\section*{Monotonicity condition of the arc-dpa model}

\subsection*{Statement}

Let $T$ be the damage energy of a primary recoil, that is, the part of its energy available for displacing atoms, and let $E_d>0$ be the threshold displacement energy. With $\kappa=4/5$, define the reduced damage energy
\begin{equation}
u=\frac{\kappa T}{2E_d},\qquad T_1=\frac{2E_d}{\kappa},
\label{eq:u}
\end{equation}
so that $u=1$ at $T=T_1$. For $u\ge 1$ the Norgett--Robinson--Torrens (NRT) model counts $u$ Frenkel pairs per recoil. The athermal-recombination-corrected (arc-dpa) model multiplies this count by the surviving fraction
\begin{equation}
\xi(u)=(1-c)\,u^{b}+c,\qquad b<0,\quad 0<c<1,
\label{eq:xi}
\end{equation}
where $b$ and $c$ are constants. The surviving defect number, understood as a mean number of Frenkel pairs per recoil, is
\begin{equation}
N(u)=u\,\xi(u)=(1-c)\,u^{1+b}+c\,u,\qquad u\ge 1.
\label{eq:N}
\end{equation}

\textbf{Result.} The number $N$ never decreases with damage energy on $u\ge1$ if and only if
\begin{equation}
b\ \ge\ -\frac{1}{1-c}.
\label{eq:cond}
\end{equation}
When \eqref{eq:cond} holds, $N$ is strictly increasing, also in the case of equality. When it fails, $N$ first falls from $N(1)=1$ to a minimum and then rises without bound. The minimum lies at
\begin{equation}
u_m=\left[\frac{(1-c)(-1-b)}{c}\right]^{-1/b},\qquad
N(u_m)=\frac{b\,c}{1+b}\,u_m<1 .
\label{eq:min}
\end{equation}

Below $T_1$ the model sets $N=0$ for $T<E_d$ and $N=1$ for $E_d\le T<T_1$. The step at $E_d$ is upward, and \eqref{eq:N} gives $N(1)=1$, so the count is continuous at $T_1$. Condition \eqref{eq:cond} therefore also decides whether the complete function of $T\ge0$ is non-decreasing.

\subsection*{Equivalent forms}

Since $1-c>0$, condition \eqref{eq:cond} is the same as
\begin{equation}
1+b(1-c)\ge 0
\qquad\Longleftrightarrow\qquad
c\ \ge\ 1+\frac1b .
\label{eq:forms}
\end{equation}
The second form follows on dividing $b(1-c)\ge-1$ by the negative number $b$, which gives $1-c\le-1/b$. For $-1\le b<0$ its right-hand side is at most zero, so every $c$ between 0 and 1 satisfies it. For $b<-1$ it is a positive lower bound on $c$.

The first form has a direct meaning. From \eqref{eq:xi}, $\xi(1)=1$ and $\xi'(1)=b(1-c)$, so the logarithmic slope of the surviving fraction at $u=1$ is
\begin{equation}
\left.\frac{d\ln\xi}{d\ln u}\right|_{u=1}=b(1-c).
\label{eq:elastic}
\end{equation}
The NRT count has logarithmic slope 1. The condition says that, at the start of the cascade range, the surviving fraction must not fall faster in logarithmic terms than the NRT count rises.

\subsection*{Values for a model metal line}

Take a model metal interconnect line with assumed parameters $E_d=30$ eV, $c=0.2$ and $b=-0.7$ (set A). Equation \eqref{eq:u} gives $T_1=75$ eV. The bound in \eqref{eq:cond} is $-1/(1-c)=-1.25$, and set A lies above it, so its surviving defect number increases throughout. At a damage energy of 1000 eV the reduced energy, equal to the NRT count, is 13.3, and the surviving number is 4.41.

Two further sets keep the same $E_d$ and $c$. Set B has $b$ at the bound. Set C has the assumed value $b=-1.6$, which violates the condition. The surviving numbers are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$u$ & $T$ (eV) & $N$, set A & $N$, set B & $N$, set C\\
\hline
1 & 75 & 1 & 1 & 1\\
3/2 & 112 & 1.20 & 1.02 & 0.927\\
2 & 150 & 1.38 & 1.07 & 0.928\\
4 & 300 & 2.01 & 1.37 & 1.15\\
8 & 600 & 3.09 & 2.08 & 1.83\\
\hline
\end{tabular}
\end{center}

For set C, \eqref{eq:min} puts the minimum at $u_m=1.73$, or $T=130$ eV, with $N(u_m)=0.922$. At this value of $b$, the second form in \eqref{eq:forms} requires $c\ge0.375$ for a non-decreasing count.

The plot below shows $N$ against $u$ for the three sets, all with $c=0.2$. Set A rises from the start and set B leaves $u=1$ with zero slope before it rises. Set C first falls to its minimum at $u_m$ and climbs back to $N=1$ only at $u=2.88$.

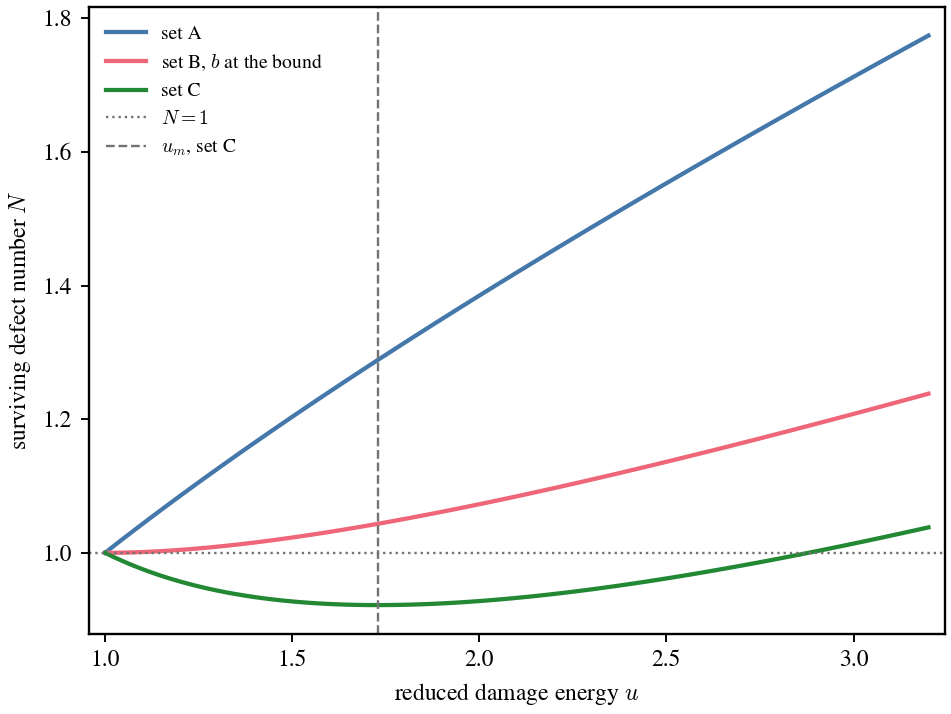

\subsection*{First derivation: sign of the derivative}

Differentiate \eqref{eq:N} with respect to $u$, using the right-hand derivative at $u=1$:
\begin{equation}
N'(u)=(1-c)(1+b)\,u^{b}+c .
\label{eq:slope}
\end{equation}
By the chain rule,
\begin{equation}
\frac{dN}{dT}=\frac{\kappa}{2E_d}\,N'(u),
\end{equation}
and the factor in front is positive. Growth with $T$ and growth with $u$ are thus the same property.

\textbf{Case $-1\le b<0$.} Here $1+b\ge0$, so the first term of \eqref{eq:slope} is non-negative and $N'(u)\ge c>0$. The number $N$ is strictly increasing. Condition \eqref{eq:cond} also holds, because $0<1-c<1$ gives $-1/(1-c)<-1\le b$. Both sides of the equivalence are true in this case.

\textbf{Case $b<-1$.} A second differentiation gives
\begin{equation}
N''(u)=b(1+b)(1-c)\,u^{b-1}.
\label{eq:curv}
\end{equation}
The factors $b$ and $1+b$ are both negative and the others are positive, so $N''(u)>0$. The slope $N'$ is strictly increasing and takes its smallest value at the lower end of the range:
\begin{equation}
\min_{u\ge1}N'(u)=N'(1)=(1-c)(1+b)+c=1+b(1-c).
\label{eq:slopeone}
\end{equation}

Suppose first that $1+b(1-c)\ge0$. Then $N'(u)>N'(1)\ge0$ for every $u>1$. By the mean value theorem, $N$ is strictly increasing on $u\ge1$. This includes equality in \eqref{eq:cond}, where the slope vanishes at the single point $u=1$.

Suppose instead that $1+b(1-c)<0$. Then $N'(1)<0$, and by continuity $N'$ stays negative on some interval to the right of $u=1$. On that interval $N$ decreases, so it is not non-decreasing on the full range.

The sign of $1+b(1-c)$ therefore decides the case $b<-1$. By \eqref{eq:forms} this is condition \eqref{eq:cond}, and the two cases together prove the result. $\square$

\textbf{The minimum.} Let the condition fail, which implies $b<-1$. Setting \eqref{eq:slope} to zero gives
\begin{equation}
u_m^{\,b}=\frac{c}{(1-c)(-1-b)},
\label{eq:stationary}
\end{equation}
and raising both sides to the power $1/b$ gives the position in \eqref{eq:min}. Failure of the condition means $(1-c)(-1-b)>c$, so the bracket in \eqref{eq:min} exceeds 1. Its exponent $-1/b$ is positive, hence $u_m>1$. Because $N'$ is strictly increasing, $N$ falls on $1\le u\le u_m$ and rises for $u\ge u_m$. Inserting \eqref{eq:stationary} into \eqref{eq:N},
\begin{equation}
N(u_m)=u_m\left[\frac{c}{-1-b}+c\right]
=\frac{b\,c}{1+b}\,u_m ,
\end{equation}
which is less than $N(1)=1$ because $N$ has fallen from there. The rise beyond $u_m$ is unbounded because $N(u)>cu$.

\subsection*{Second derivation: comparison of two energies}

This route compares $N$ at two finite energies. Its tool is the inequality
\begin{equation}
e^{x}\ge1+x\quad\text{for all real }x,\qquad\text{strict for }x\ne0 .
\label{eq:exp}
\end{equation}

For $-1\le b<0$ the power $u^{1+b}$ does not decrease with $u$, while $cu$ strictly increases. Their combination \eqref{eq:N} strictly increases, and \eqref{eq:cond} holds since its right-hand side is below $-1$.

For $b<-1$ write $p=-(1+b)>0$. Then
\begin{equation}
N(u)=(1-c)\,u^{-p}+c\,u ,
\label{eq:Np}
\end{equation}
and \eqref{eq:cond} becomes $1+p\le1/(1-c)$, or
\begin{equation}
(1-c)\,p\le c .
\label{eq:condp}
\end{equation}

\textbf{Sufficiency.} Let $1\le u<v$ and $r=v/u>1$. From \eqref{eq:Np},
\begin{equation}
N(v)-N(u)=c\,(v-u)-(1-c)\,u^{-p}\left(1-r^{-p}\right).
\label{eq:diff}
\end{equation}
Inequality \eqref{eq:exp} with $x=-p\ln r$ gives $1-r^{-p}<p\ln r$. With $x=\ln r$ it gives $\ln r<r-1$. Together,
\begin{equation}
1-r^{-p}<p\,(r-1)=\frac{p\,(v-u)}{u}.
\label{eq:upper}
\end{equation}
Insert this into \eqref{eq:diff} and use $u^{-p-1}\le1$, which holds because $u\ge1$:
\begin{equation}
N(v)-N(u)>\left[c-(1-c)\,p\right](v-u).
\label{eq:secant}
\end{equation}
If \eqref{eq:condp} holds, the right-hand side is non-negative, so $N(v)>N(u)$ for every such pair.

\textbf{Necessity.} Now let $(1-c)p>c$ and compare $v>1$ with the starting point $u=1$. Inequality \eqref{eq:exp} with $x=p\ln v$ gives $v^{p}>1+p\ln v$, hence
\begin{equation}
1-v^{-p}>\frac{p\ln v}{1+p\ln v}.
\end{equation}
With $x=-\ln v$ it gives $\ln v>(v-1)/v$. The function $y/(1+y)=1-1/(1+y)$ increases for $y>0$, so $p\ln v$ may be replaced by the smaller number $p(v-1)/v$:
\begin{equation}
1-v^{-p}>\frac{p\,(v-1)}{v+p\,(v-1)} .
\label{eq:lower}
\end{equation}
It follows that
\begin{equation}
N(1)-N(v)>(v-1)\left[\frac{(1-c)\,p}{v+p\,(v-1)}-c\right].
\label{eq:drop}
\end{equation}
The bracket is non-negative when $(1+p)v-p\le(1-c)p/c$, that is, when
\begin{equation}
v\le u_b,\qquad u_b=\frac{p}{c\,(1+p)}=\frac{1+b}{b\,c}.
\label{eq:ub}
\end{equation}
The assumption $(1-c)p>c$ is equivalent to $p>c(1+p)$, so $u_b>1$. Every $v$ with $1<v\le u_b$ thus has $N(v)<N(1)$, and $N$ is not non-decreasing. Condition \eqref{eq:condp} is necessary as well as sufficient. $\square$

This derivation gives an explicit interval in which the surviving number is below its value at $T_1$. For set C the interval extends from $u=1$ to at least $u_b=1.88$.

\subsection*{Consequences for damage accounting}

\textbf{Populations of recoils.} Let recoils in the range $u\ge1$ have reduced energies $u_i$, and let each energy be raised or kept, $u_i'\ge u_i$. If \eqref{eq:cond} holds, then $N(u_i')\ge N(u_i)$ for each recoil, and the sum over recoils cannot decrease. If it fails, raising the energy of every recoil from $u=1$ to $u_m$ lowers the total. For set C, 100 such recoils lose 7.82 surviving pairs in the mean.

\textbf{Inversion.} When \eqref{eq:cond} holds, $N$ is continuous, strictly increasing and unbounded on $u\ge1$, so each prescribed $N\ge1$ fixes one damage energy in that range. When it fails, each value between $N(u_m)$ and 1 belongs to two energies, one on each side of $u_m$. For set C the prescribed mean number 0.95 is reached at 93.6 eV and again at 177 eV.

\textbf{Width of the depression.} When the condition fails, $N$ returns to 1 at one point $u_r>u_m$, since it rises continuously and without bound there. Equation \eqref{eq:ub} gives $u_b<u_r$. At $u=1/c$ the linear term of \eqref{eq:N} alone equals 1 and the other term is positive, so $u_r<1/c$. Hence
\begin{equation}
\frac{1+b}{b\,c}<u_r<\frac1c .
\label{eq:bracket}
\end{equation}
For set C the bounds are 1.88 and 5, and the numerical root is $u_r=2.88$. The model then assigns fewer than one surviving pair to damage energies between 75 eV and 216 eV, although it assigns one pair just below this interval.

\subsection*{What each route assumes}

\textbf{Common premises.} Both routes take $b$ and $c$ as constants over the whole range, with $0<c<1$, and $E_d$ as a fixed positive number. Both treat $N$ as the mean count defined by \eqref{eq:N}. The restriction $b<0$ belongs to the model: the branch $b\ge-1$ uses $1+b\ge0$, and the branch $b<-1$ implies $b<0$.

\textbf{First route.} It assumes that $u$ varies continuously from $u=1$ upward. It uses differentiability of $N$, the mean value theorem and continuity of $N'$. The end point matters. If the range is restricted to $u\ge u_0$ with $u_0>1$ and $b<-1$, the smallest slope is $N'(u_0)$, and the condition becomes
\begin{equation}
(1-c)(-1-b)\le c\,u_0^{-b},
\label{eq:restricted}
\end{equation}
which is equivalent to $u_0\ge u_m$, with $u_m$ given by the formula in \eqref{eq:min}. Since $u_0^{-b}>1$, this is weaker than \eqref{eq:cond}.

\textbf{Second route.} It assumes the exponential inequality \eqref{eq:exp} and the order properties of real powers. It uses no derivative of $N$ and no limit. Its sufficiency part compares arbitrary pairs, so it also holds on a discrete list of energies with $u\ge1$. Its necessity part holds on such a list if the list contains $u=1$ and at least one point with $1<u\le u_b$.